# Why does the centre of a bombarded insulating disc charge to $JR_sR^2/4$?

**Question**

I want to depth-profile a semi-insulating GaN film on sapphire with a stationary, broad O$_2^+$ beam, collecting positive secondary ions. A grounded metal ring surrounds the bombarded disc, and the charge can reach it through the GaN film alone. I was told that the centre then rises to

$$V=\frac{J R_s R^2}{4},$$

where $J$ is the net charging current density, $R_s$ the sheet resistance of the film and $R$ the inner radius of the ring. Where does the factor 4 come from? Does it matter that the charge arrives at the top of a film of finite thickness? And how does the energy acceptance of the spectrometer turn this into a limit on $J$, given that the film gets thinner while I sputter it?

---

**Answer**

The formula follows from charge conservation and Ohm's law. The sheet current grows linearly from the centre to the ring, and integrating it over the radius gives the factor 4. I first state the model, then derive the potential in two ways, treat the finite thickness, and finally turn the result into limits on the current density and on the depth.

## 1. Premises and conventions

The film has thickness $t$ and uniform, isotropic resistivity $\rho$. It obeys Ohm's law, so diffusion currents are left out. Use cylindrical coordinates with $z=0$ at the sapphire and $z=t$ at the bombarded surface.

- The beam covers the disc $0\le r<R$. It delivers a net current density $J$ that is the same everywhere on the disc and constant in time.
- The metal ring touches the film at $r=R$ over its whole thickness, down to the sapphire.
- No current enters the sapphire.
- The charge distribution has reached its steady state.

The potential $\varphi$ is measured from the ring, so $\varphi=0$ at $r=R$. "Grounded" means "connected to the sample holder". The holder itself may be biased with respect to the spectrometer.

The sign convention is $J>0$ when positive charge is supplied to the film. The sheet resistance is

$$R_s=\frac{\rho}{t}.$$

**What counts as net current.** Let $J_p$ be the current density of the primary beam. For each positive elementary charge that arrives, let $\nu_-$ negative and $\nu_+$ positive elementary charges leave the surface for good. A departing negative charge leaves a positive one behind, and a departing positive charge removes one. Hence

$$J=J_p\,(1+\nu_--\nu_+).$$

An electron that is emitted and returns to the same place changes nothing in this balance. I take $J>0$ below.

## 2. The sheet current

The premises do not single out any direction in the plane, so I look for a potential that depends on $r$ and $z$ alone. Section 4 shows that there is no other solution.

Let $K(r)$ be the outward current per unit length of circumference, integrated over the film thickness:

$$K(r)=\int_0^t j_r(r,z)\,dz .$$

Now draw a cylinder of radius $r<R$ through the film. The current entering it through the top is $\pi r^2J$. Nothing passes through the bottom. In the steady state the charge inside does not change, so the same current must leave through the side:

$$2\pi r\,K(r)=\pi r^2J
\qquad\Longrightarrow\qquad
K(r)=\frac{Jr}{2}.$$

The area that collects charge grows as $r^2$, while the circumference that carries it away grows as $r$. The quotient is linear in $r$, and this step supplies the first factor of 2.

## 3. The potential

Ohm's law gives $j_r=-(1/\rho)\,\partial\varphi/\partial r$. Define the average of the potential over the thickness,

$$\bar\varphi(r)=\frac1t\int_0^t\varphi(r,z)\,dz .$$

Integrating Ohm's law over $z$ then gives

$$K(r)=-\frac{t}{\rho}\frac{d\bar\varphi}{dr}
=-\frac{1}{R_s}\frac{d\bar\varphi}{dr}.$$

Insert the sheet current:

$$\frac{d\bar\varphi}{dr}=-\frac{JR_s\,r}{2}.$$

The ring fixes $\bar\varphi(R)=0$. Integrating from $r$ to $R$,

$$\bar\varphi(r)=\int_r^R\frac{JR_s\,r'}{2}\,dr'
=\frac{JR_s}{4}\,(R^2-r^2).$$

At the centre,

$$\boxed{V\equiv\bar\varphi(0)=\frac{JR_sR^2}{4}}$$

The second factor of 2 comes from integrating $r'$. No assumption about the ratio $t/R$ has entered: the formula gives the thickness-averaged potential at any thickness.

**A second route: adding rings of charge.** The equations are linear, so the potentials produced by separate parts of the beam add. Consider the part that lands between $s$ and $s+ds$. It brings the current $dI=2\pi sJ\,ds$.

For $r<s$ this ring of current produces no net sheet current, because no charge arrives inside it. Its averaged potential is therefore flat there. For $r>s$ the whole of $dI$ crosses each circle, so its sheet current is $dI/(2\pi r)$. The potential drop from $s$ to the grounded ring, which is also the rise at the centre, is

$$dV=\frac{R_s\,dI}{2\pi}\int_s^R\frac{dr}{r}
=JR_s\,s\ln\frac{R}{s}\,ds.$$

Integration by parts gives

$$V=JR_s\int_0^R s\ln\frac Rs\,ds
=JR_s\left[\frac{s^2}{2}\ln\frac Rs+\frac{s^2}{4}\right]_0^R
=\frac{JR_sR^2}{4}.$$

The lower limit contributes zero because $s^2\ln(R/s)\to0$ as $s\to0$. Both routes agree.

## 4. What the finite thickness does

Secondary ions leave from the top surface, so what they feel is $\varphi(r,t)$ and not the average. The difference can be calculated.

In the steady state with uniform $\rho$, charge conservation inside the film reads $\nabla^2\varphi=0$. The boundary conditions are

$$\frac{\partial\varphi}{\partial z}\Big|_{z=0}=0,\qquad
\frac{\partial\varphi}{\partial z}\Big|_{z=t}=\rho J=JR_s\,t,\qquad
\varphi(R,z)=0 .$$

The second one expresses a current density $J$ flowing downwards, towards smaller $z$.

**Uniqueness.** Suppose two potentials with finite dissipated power satisfy these conditions. Their difference $u$ is harmonic, has zero normal derivative at the top and bottom, and vanishes at the ring. Green's first identity gives

$$\int|\nabla u|^2\,d^3r=\oint u\,\frac{\partial u}{\partial n}\,dA=0.$$

So $u$ is constant, and the ring makes that constant zero. Rotating a solution about the axis gives another solution, which must therefore be the same one. This justifies the axial symmetry used in section 2.

**A function that fits the top and bottom.** Start with

$$\varphi_1=JR_s\left[\frac{R^2-r^2}{4}+\frac{z^2}{2}-\frac{t^2}{6}\right].$$

The radial part of the Laplacian of the bracket is $-1$, and the vertical part is $+1$. Hence $\nabla^2\varphi_1=0$. Its $z$-derivative is $JR_s\,z$, which has the required values at $z=0$ and $z=t$. At the ring, however, a remainder $JR_s(z^2/2-t^2/6)$ is left over.

**Removing the remainder.** On $0\le z\le t$ the cosine series is

$$\frac{z^2}{2}-\frac{t^2}{6}
=\frac{2t^2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\cos\frac{n\pi z}{t}.$$

Each function $\cos(n\pi z/t)\,I_0(n\pi r/t)$ is harmonic, finite on the axis, and has zero $z$-derivative at both faces. Here $I_0$ is the modified Bessel function of the first kind. Subtracting these functions, scaled to match the series at $r=R$, gives the full solution:

$$\varphi=\varphi_1-JR_s\frac{2t^2}{\pi^2}\sum_{n=1}^{\infty}
\frac{(-1)^n}{n^2}\cos\frac{n\pi z}{t}\;
\frac{I_0(n\pi r/t)}{I_0(n\pi R/t)}.$$

**The surface.** At $z=t$ the cosine equals $(-1)^n$, so every term of the sum is positive:

$$\varphi(r,t)-\bar\varphi(r)=JR_s\,t^2\left[\frac13-\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac1{n^2}\frac{I_0(n\pi r/t)}{I_0(n\pi R/t)}\right].$$

Since $I_0$ is positive and increases with its argument, each ratio lies between 0 and 1 for $r\le R$. Together with $\sum 1/n^2=\pi^2/6$ this confines the bracket to the interval from 0 to $1/3$:

$$0\le\varphi(r,t)-\bar\varphi(r)\le\frac{JR_s\,t^2}{3}.$$

At the centre, the surface therefore lies above $V$ by at most the fraction

$$\frac{JR_st^2/3}{JR_sR^2/4}=\frac{4t^2}{3R^2}.$$

From here on I take $t\ll R$ and use $\bar\varphi(r)$ as the surface potential. The numerical example checks the upper bound on the difference.

## 5. Current density or total current?

The total net current is $I=\pi R^2J$. Substituting $J=I/(\pi R^2)$ gives

$$V=\frac{R_sI}{4\pi}.$$

The radius has cancelled. If you enlarge the beam and the ring together at fixed total current, $J$ falls as $1/R^2$, but the centre potential stays where it was. The current density is lower, yet the charge has farther to go.

What if the beam has a radius $a<R$ and does not reach the ring? Then the ring sum of section 3 stops at $s=a$:

$$V_a=JR_s\int_0^a s\ln\frac Rs\,ds
=\frac{JR_sa^2}{4}\left(1+2\ln\frac Ra\right).$$

With the current now $I=\pi a^2J$, this becomes

$$V_a=\frac{R_sI}{4\pi}\left(1+2\ln\frac Ra\right).$$

The logarithm is positive for $a<R$. At fixed current, sheet resistance and beam radius, bringing the ring in to the edge of the beam thus gives the lowest centre potential among rings with $R\ge a$. The remaining sections use $a=R$.

## 6. From the potential to an energy limit

Let the holder be at potential $V_h>0$ relative to the entrance of the spectrometer. A singly charged positive ion leaves the surface at radius $r$ with kinetic energy $\varepsilon\ge0$. Energy conservation gives its kinetic energy at the entrance:

$$E=\varepsilon+eV_h+e\bar\varphi(r).$$

Model the spectrometer as a filter that selects by energy alone and passes

$$eV_h\le E\le eV_h+\Delta E .$$

The lower edge is thus set to ions emitted at rest from an uncharged surface, and $\Delta E$ is the energy acceptance. An ion passes if

$$\varepsilon+e\bar\varphi(r)\le\Delta E.$$

At the centre, ions with some positive emission energy can pass if and only if $eV<\Delta E$. In terms of current density,

$$J<\frac{4\,\Delta E}{e\,R_sR^2}.$$

This is the limit for receiving such ions from the centre. As $J$ approaches it, the transmitted part of the emission spectrum shrinks to zero width.

**Keeping a chosen part of the spectrum.** Suppose you want all ions with emission energies from 0 to $\varepsilon_m$, where $\varepsilon_m<\Delta E$. The highest potential on the disc is $V$, so the requirement is $\varepsilon_m+eV\le\Delta E$. Therefore

$$\boxed{J\le J_{\max}=\frac{4(\Delta E-\varepsilon_m)}{e\,R_sR^2}}$$

When this holds, it holds at every other point of the disc too, because $\bar\varphi(r)\le V$.

**How the potential is distributed.** The part of the disc with potential above some value $v$ between 0 and $V$ satisfies $r^2<R^2(1-v/V)$. Its share of the area is $1-v/V$. Equal intervals of potential thus occupy equal areas, and the area average is $V/2$. A single shift of the holder bias cannot bring the whole disc to one potential.

**Readjusting the bias.** A shift does help if you accept ions from a smaller central area $r\le b$ alone. Lower the holder potential by $\bar\varphi(b)$, keep the spectrometer window where it was, and keep $J$ unchanged. Ions from $r=b$ emitted at rest now sit at the lower edge of the window. Ions from the centre are higher by

$$e\,[V-\bar\varphi(b)]=\frac{e\,JR_s\,b^2}{4}.$$

The condition for transmitting the band from 0 to $\varepsilon_m$ becomes

$$J\le\frac{4(\Delta E-\varepsilon_m)}{e\,R_s\,b^2}.$$

The radius of the accepted area has replaced the radius of the ring. The limit on $J$ rises by the factor $R^2/b^2$.

## 7. What happens as the film gets thinner

Let sputtering lower the whole disc evenly, leaving a film of thickness $t_r$. Assume that $\rho$ and $J$ stay constant and that the charge distribution keeps its steady state at each depth. The sheet resistance is then $\rho/t_r$, and

$$V(t_r)=\frac{J\rho R^2}{4t_r}.$$

The centre potential is inversely proportional to the remaining thickness, so a current density that meets the limit at the start can violate it later. With the original bias setting, the condition $eV(t_r)\le\Delta E-\varepsilon_m$ requires

$$t_r\ge t_{\min}=\frac{e\,J\rho R^2}{4(\Delta E-\varepsilon_m)}.$$

The depth available for the profile is $t-t_{\min}$, provided that $t_{\min}<t$. Because $t_{\min}$ is proportional to $J$, halving the current density halves the thickness that has to be left unprofiled.

## 8. A numerical example for GaN on sapphire

Take a model film of semi-insulating GaN with a thickness of 2 µm and a ring of inner radius 100 µm. The O$_2^+$ beam fills the ring evenly and carries 50 nA.

The resistivity of the film is assumed to be 2 × 10⁵ Ω cm. I also assume that no negative charge escapes, $\nu_-=0$, and that $\nu_+=$ 0.1. The assumed spectrometer acceptance is $\Delta E=$ 50 eV, and the emission band to be kept extends to an assumed $\varepsilon_m=$ 20 eV. The results below belong to this model film.

**Centre potential at the start.** The net current density is

$J=(1-\nu_+)I_p/(\pi R^2)=$ 1.43 A/m²,

where $I_p$ is the beam current. The sheet resistance is $R_s=\rho/t=$ 1.00 × 10⁹ Ω per square. The boxed formula of section 3 gives

$V=JR_sR^2/4=$ 3.58 V.

By section 4, the surface at the centre lies above this value by at most $JR_st^2/3=$ 1.91 mV.

**Limit on the current density.** The potential may rise to $(\Delta E-\varepsilon_m)/e=$ 30 V. At the initial thickness this corresponds to

$J_{\max}=$ 12 A/m²,

or a primary beam current of 419 nA. The chosen beam satisfies the limit at the start.

**Limit on the depth.** With the chosen beam held constant, the centre potential reaches its limit when the remaining film is

$t_{\min}=$ 0.239 µm

thick. The full emission band is therefore transmitted from the whole disc down to a depth of 1.76 µm. To profile deeper with the same bias, ring and energy band, the net current density has to be reduced in proportion to the remaining thickness.

The centre potential $V(t_r)$ is plotted against the sputtered depth $t-t_r$ for the chosen beam current of 50 nA and for half of it, with $t=$ 2 µm, $R=$ 100 µm, $\rho=$ 2 × 10⁵ Ω cm, $\nu_-=0$ and $\nu_+=$ 0.1 held fixed. It rises slowly at first and steeply as the sapphire comes near, and with the chosen beam it crosses the limit of 30 V at a depth of 1.76 µm. At half the current the crossing moves deeper, and the film left unprofiled is half as thick.

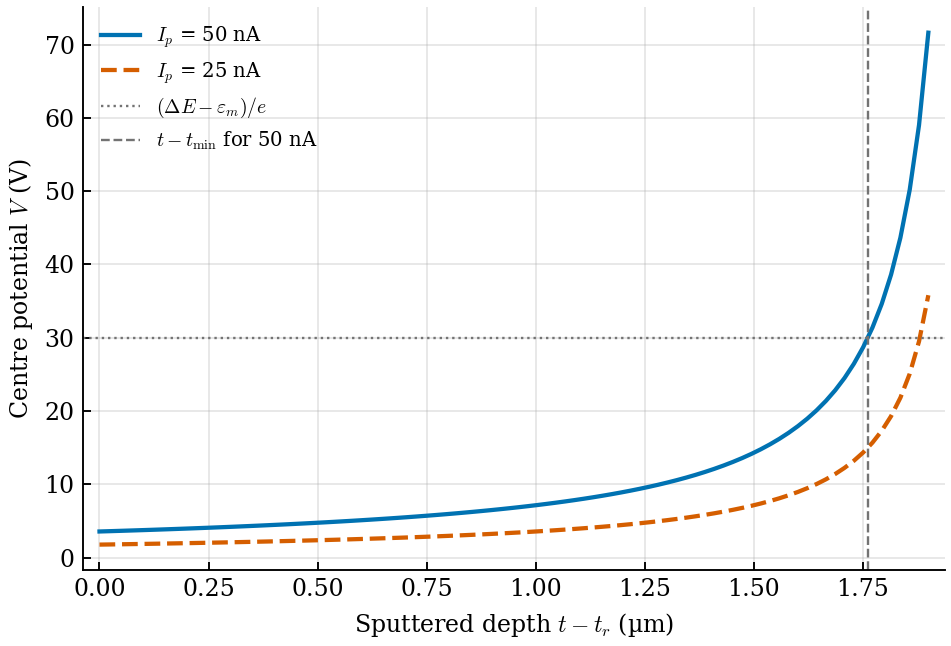

